# Five gaps up

Honeycomb lattice model, spinless electrons. A small symmetry error $m$ opens a gap $2m$ at the band crossing (node) at K. I computed the intrinsic Hall response $|\sigma_{xy}|$ with the Fermi level at height $\nu$ above the node.

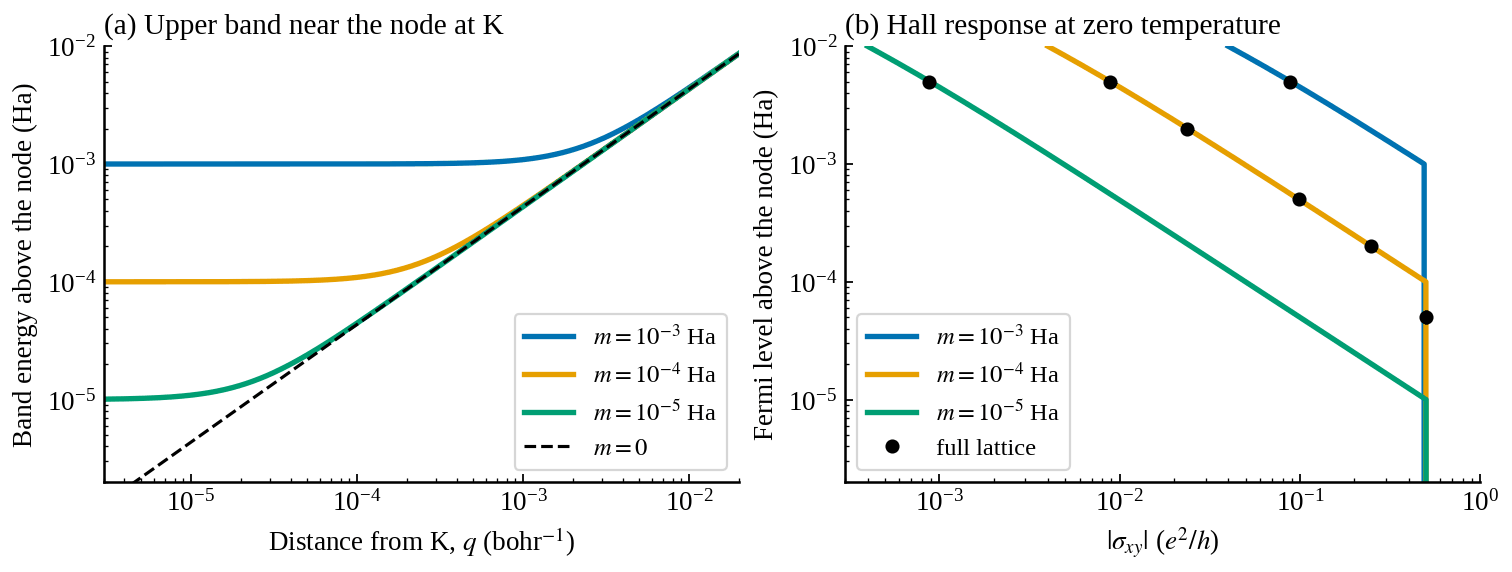

Each flat stretch in (a) sits at the same energy as a corner in (b). Below the corners, the three curves drop almost along one vertical line, so shrinking the gap hardly changes the response there.

Above a corner, electrons enter the upper band, whose Berry curvature cancels part of the lower band's. For one cone this should leave

$$|\sigma_{xy}|=\frac{m}{2\nu}\quad(\nu>m).$$

Only the ratio matters, so five gaps up, at $\nu=10m$, every curve should read 0.05, in units of $e^2/h$. Orange and teal do. Blue, at the top edge of (b), falls short.

## Who takes the rest?

The lattice has a second gapped node, 0.04 Ha lower, with opposite sign. Blue's Fermi level is 0.01 Ha above K's node, so 0.05 Ha above the other:

$$\frac{10^{-3}}{2\times0.01}-\frac{10^{-3}}{2\times0.05}=0.05-0.01=0.04.$$

That is where blue meets the edge.

**Next:** $m=10^{-6}$ Ha. Sketch its line in (b) before computing. Is its corner still inside the frame?